## Holding current with well and substrate shunts

### Circuit and sign conventions

A CMOS structure with an n-well in a p-type substrate contains a four-layer path p⁺–n-well–p-substrate–n⁺. It is represented by two bipolar transistors.

- The pnp transistor has the p⁺ source as emitter, the well as base and the substrate as collector.
- The npn transistor has the n⁺ source as emitter, the substrate as base and the well as collector.

The p⁺ emitter is connected to the positive terminal, at potential $V$, and the n⁺ emitter to the negative terminal, at potential zero. A resistance $R_w$ joins the well to the positive terminal, and a resistance $R_s$ joins the substrate to the negative terminal. These are the two shunts: each lies in parallel with one emitter–base junction.

All currents are counted positive in the direction they have when both transistors conduct in the forward direction:

- $I_{Ep}$ enters the pnp emitter, $I_{Bp}$ leaves its base into the well node, and $I_{Cp}$ leaves its collector into the substrate node.
- $I_{Cn}$ enters the npn collector from the well node, $I_{Bn}$ enters its base from the substrate node, and $I_{En}$ leaves its emitter.
- $I_w$ flows through $R_w$ into the well node, and $I_s$ flows through $R_s$ out of the substrate node.
- $I$ is the total current from the positive to the negative terminal.

The voltages $V_{BEp}$ and $V_{BEn}$ denote the positive magnitudes of the forward drops across the two emitter–base junctions.

### Premises

1. The well and the substrate are each one node with one potential, $V_{\rm well}$ and $V_{\rm sub}$. Apart from $R_w$ and $R_s$ there is no resistance in the circuit.
2. The state is steady, so no displacement current flows.
3. Both transistors obey the Ebers–Moll equations for their collector currents, with constant forward current gains. The well–substrate junction is the collector junction of both, and its whole current is assigned to the two transistors.
4. While they conduct, the emitter–base junctions have fixed forward drops $V_{BEp}$ and $V_{BEn}$.

Since each shunt lies across one of these drops, Ohm's law gives

$$I_w=\frac{V_{BEp}}{R_w},\qquad I_s=\frac{V_{BEn}}{R_s}. \tag{1}$$

The forward bias of the shared well–substrate junction is

$$V_j=V_{\rm sub}-V_{\rm well}.$$

With $V_{\rm sub}=V_{BEn}$ and $V_{\rm well}=V-V_{BEp}$, the terminal voltage is

$$V=V_{BEp}+V_{BEn}-V_j. \tag{2}$$

A transistor is in the active region when its emitter junction is forward biased and its collector junction is reverse biased. It is saturated when both are forward biased. Because the collector junction is shared, the two transistors pass from one region to the other together, at $V_j=0$. This point is the edge of saturation, and the holding current $I_H$ is defined as the total current there.

### Current balances

Kirchhoff's current law at the well node equates the current drawn by the npn collector to the two currents that supply it:

$$I_{Cn}=I_{Bp}+I_w. \tag{3}$$

At the substrate node the pnp collector supplies the npn base and the substrate shunt:

$$I_{Cp}=I_{Bn}+I_s. \tag{4}$$

At the positive terminal the current divides between the pnp emitter and the well shunt. At the negative terminal the npn emitter current and the substrate shunt current recombine:

$$I=I_{Ep}+I_w=I_{En}+I_s. \tag{5}$$

For each transistor, $I_E=I_B+I_C$. Inserting this for the pnp device in (5) and then using (3) gives

$$I=I_{Cp}+I_{Bp}+I_w=I_{Cp}+I_{Cn}. \tag{6}$$

The total current is therefore the sum of the two collector currents, which is the current that crosses from the well to the substrate.

### Collector currents

For either transistor the Ebers–Moll equations read

$$I_E=F-\alpha_R Q,\qquad I_C=\alpha F-Q .$$

Here $F$ is the forward component, controlled by the emitter junction. The reverse component is $Q=I_{CS}\,[\exp(V_j/V_T)-1]$, with $V_T=k_BT/q$ and $I_{CS}>0$. The forward and reverse common-base gains satisfy $0<\alpha<1$ and $0<\alpha_R<1$. Substituting $F=I_E+\alpha_R Q$ into the second equation gives

$$I_C=\alpha I_E-J,\qquad J=(1-\alpha\alpha_R)\,Q. \tag{7}$$

The factor $1-\alpha\alpha_R$ is positive, so $J$ has the sign of $V_j$, increases with $V_j$ and vanishes at $V_j=0$.

At the edge of saturation, $J=0$ in both transistors. Equation (7) then gives $I_C=\alpha I_E=\alpha(I_B+I_C)$, and hence

$$I_C=\beta I_B,\qquad \beta=\frac{\alpha}{1-\alpha}. \tag{8}$$

Thus $I_{Cp}=\beta_pI_{Bp}$ and $I_{Cn}=\beta_nI_{Bn}$ at the edge. No leakage current has been dropped to reach this, since the leakage term in (7) vanishes at zero junction bias.

### Solution at the edge of saturation

Inserting (8) into the node equations (3) and (4) leaves two equations for the base currents:

$$I_{Bp}=\beta_nI_{Bn}-I_w,\qquad I_{Bn}=\beta_pI_{Bp}-I_s .$$

Each shunt takes current that would otherwise drive a base. Substitution of the second equation into the first gives

$$I_{Bp}=\beta_n\beta_pI_{Bp}-\beta_nI_s-I_w ,$$

so that, for $\beta_n\beta_p\neq1$,

$$I_{Bp}=\frac{I_w+\beta_nI_s}{\beta_n\beta_p-1}. \tag{9}$$

Interchanging the roles of the transistors and of the shunts gives

$$I_{Bn}=\frac{I_s+\beta_pI_w}{\beta_n\beta_p-1}. \tag{10}$$

The numerators are positive. Forward conduction requires positive base currents, and this requires

$$\beta_n\beta_p>1. \tag{11}$$

The total current follows from $I=I_{Ep}+I_w=(\beta_p+1)I_{Bp}+I_w$:

$$I_H=\frac{(\beta_p+1)(I_w+\beta_nI_s)+(\beta_n\beta_p-1)I_w}{\beta_n\beta_p-1}.$$

The coefficient of $I_w$ in the numerator is $\beta_p+1+\beta_n\beta_p-1=\beta_p(\beta_n+1)$. The coefficient of $I_s$ is $\beta_n(\beta_p+1)$. The holding current is therefore

$$\boxed{I_H=\frac{\beta_p(\beta_n+1)\,I_w+\beta_n(\beta_p+1)\,I_s}{\beta_n\beta_p-1}} \tag{12}$$

with $I_w$ and $I_s$ from (1). By (2), the terminal voltage at this point is $V_H=V_{BEp}+V_{BEn}$.

### Why saturation requires at least this current

Equation (12) gives the current at one point of the characteristic. To show that it is a lower bound for the saturated states, the junction terms are now kept. From (6) and (7),

$$I=\alpha_pI_{Ep}+\alpha_nI_{En}-J_{\rm tot},\qquad J_{\rm tot}=J_p+J_n .$$

Equation (5) supplies $I_{Ep}=I-I_w$ and $I_{En}=I-I_s$. Collecting the terms in $I$ gives

$$(\alpha_p+\alpha_n-1)\,I=\alpha_pI_w+\alpha_nI_s+J_{\rm tot}(V_j). \tag{13}$$

With $\alpha=\beta/(\beta+1)$, the bracket becomes

$$\alpha_p+\alpha_n-1=\frac{\beta_n\beta_p-1}{(\beta_n+1)(\beta_p+1)}. \tag{14}$$

It is positive under condition (11). At $V_j=0$, equation (13) reduces to

$$I_H=\frac{\alpha_pI_w+\alpha_nI_s}{\alpha_p+\alpha_n-1}, \tag{15}$$

and multiplying numerator and denominator by $(\beta_n+1)(\beta_p+1)$ restores (12). Subtracting the edge condition from (13) gives

$$I=I_H+\frac{J_{\rm tot}(V_j)}{\alpha_p+\alpha_n-1}. \tag{16}$$

The fixed drops of premise 4 enter here, because they keep $I_w$ and $I_s$ the same in both states. In saturation $V_j>0$, so $J_{\rm tot}>0$ and $I>I_H$. A source that cannot deliver $I_H$ therefore cannot sustain a saturated state of this circuit.

If instead $\beta_n\beta_p\le1$, the left side of (13) is zero or negative for positive $I$, while the right side is positive for $V_j\ge0$. No saturated state with both emitters conducting then exists at any positive current.

Equation (16) also describes the active side. Let $I_0$ be the sum of the two quantities $(1-\alpha\alpha_R)I_{CS}$. For $V_j<0$, the junction term lies between $-I_0$ and zero, so

$$I_H-\frac{I_0}{\alpha_p+\alpha_n-1}<I<I_H .$$

In the limit $I_0\to0$ the active branch has the current $I_H$ at every reverse bias of the shared junction.

### Consequences for gains and shunts

**Base-current excess.** Adding (3) and (4) and using (6) gives $I=I_w+I_s+I_{Bp}+I_{Bn}$. With (9) and (10),

$$I_H-(I_w+I_s)=\frac{(\beta_p+1)I_w+(\beta_n+1)I_s}{\beta_n\beta_p-1}>0. \tag{17}$$

The holding current exceeds the sum of the shunt currents by the two base currents. When both gains grow without bound, in a fixed ratio, the excess tends to zero and $I_H\to I_w+I_s$.

**Gain.** Differentiating (15) with respect to $\alpha_p$ at fixed shunt currents gives

$$\frac{\partial I_H}{\partial\alpha_p}=-\frac{(1-\alpha_n)I_w+\alpha_nI_s}{(\alpha_p+\alpha_n-1)^2}<0 .$$

The derivative with respect to $\alpha_n$ follows by interchanging the labels $p$ with $n$ and $w$ with $s$, and it is also negative. Since $\beta$ increases with $\alpha$, a reduction of either gain raises the holding current as long as (11) remains satisfied. As $\beta_n\beta_p$ approaches 1 from above, the denominator of (12) tends to zero at a positive numerator, and $I_H$ grows without bound.

**Shunt resistance.** The holding current is linear in $1/R_w$ and in $1/R_s$. Suppose that the feed can deliver at most $I_{\rm lim}$. The condition $I_H>I_{\rm lim}$ excludes saturation. Solving it for the well resistance gives

$$R_w<R_w^*=\frac{\beta_p(\beta_n+1)V_{BEp}}{(\beta_n\beta_p-1)I_{\rm lim}-\beta_n(\beta_p+1)I_s}, \tag{18}$$

provided that the denominator is positive. If it is negative, the substrate shunt alone places $I_H$ above $I_{\rm lim}$, and the condition holds for every finite $R_w$.

### Illustration: a memory array with sparse taps

Consider a model memory array in which the well taps are so sparse that a p⁺ source between them sees $R_w=$ 10 kΩ to the positive terminal. The other parameters are assumed: a substrate shunt $R_s=$ 5 kΩ, gains $\beta_p=$ 10 and $\beta_n=$ 2, and forward drops $V_{BEp}=$ 0.75 V and $V_{BEn}=$ 0.70 V. The feed of the array is assumed to deliver at most $I_{\rm lim}=$ 0.5 mA.

The product of the gains is 20, so condition (11) is met. Equations (1), (8), (9), (10) and (12) give the following currents at the edge of saturation.

| Quantity | Value (mA) |
|---|---|
| Well shunt $I_w$ | 0.0750 |
| Substrate shunt $I_s$ | 0.140 |
| pnp base $I_{Bp}$ | 0.0187 |
| npn base $I_{Bn}$ | 0.0468 |
| pnp collector $I_{Cp}$ | 0.187 |
| npn collector $I_{Cn}$ | 0.0937 |
| Holding current $I_H$ | 0.281 |

The two collector currents add up to $I_H$, as (6) requires. The terminal voltage at this point is $V_H=$ 1.45 V.

The holding current lies below the assumed feed limit, so the current limit does not exclude the state at the edge of saturation. By (18), the limit is placed below the holding current when the well resistance is less than $R_w^*=$ 3.50 kΩ, with all other parameters unchanged. If the well between source and tap is modelled as a uniform strip that carries $I_w$ along its whole length, $R_w$ is proportional to that length. The distance to the tap must then be shorter than 0.350 times its original value.

Solving the condition $I_H>I_{\rm lim}$ for the well resistance, the step that leads to (18), amounts to finding where the holding current crosses the feed limit. The figure shows $I_H$ from (12) against $R_w$, with $R_s=$ 5 kΩ, $\beta_p=$ 10, $\beta_n=$ 2, $V_{BEp}=$ 0.75 V and $V_{BEn}=$ 0.70 V held fixed. The curve falls as $R_w$ increases and lies above the limit of 0.5 mA only to the left of $R_w^*=$ 3.50 kΩ, where saturation is excluded.

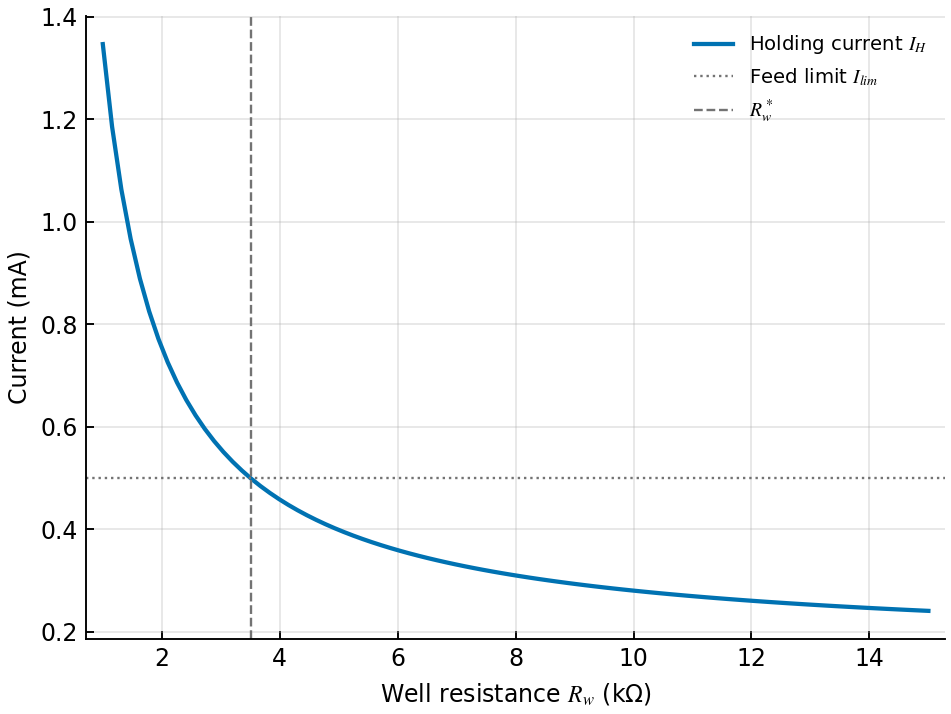

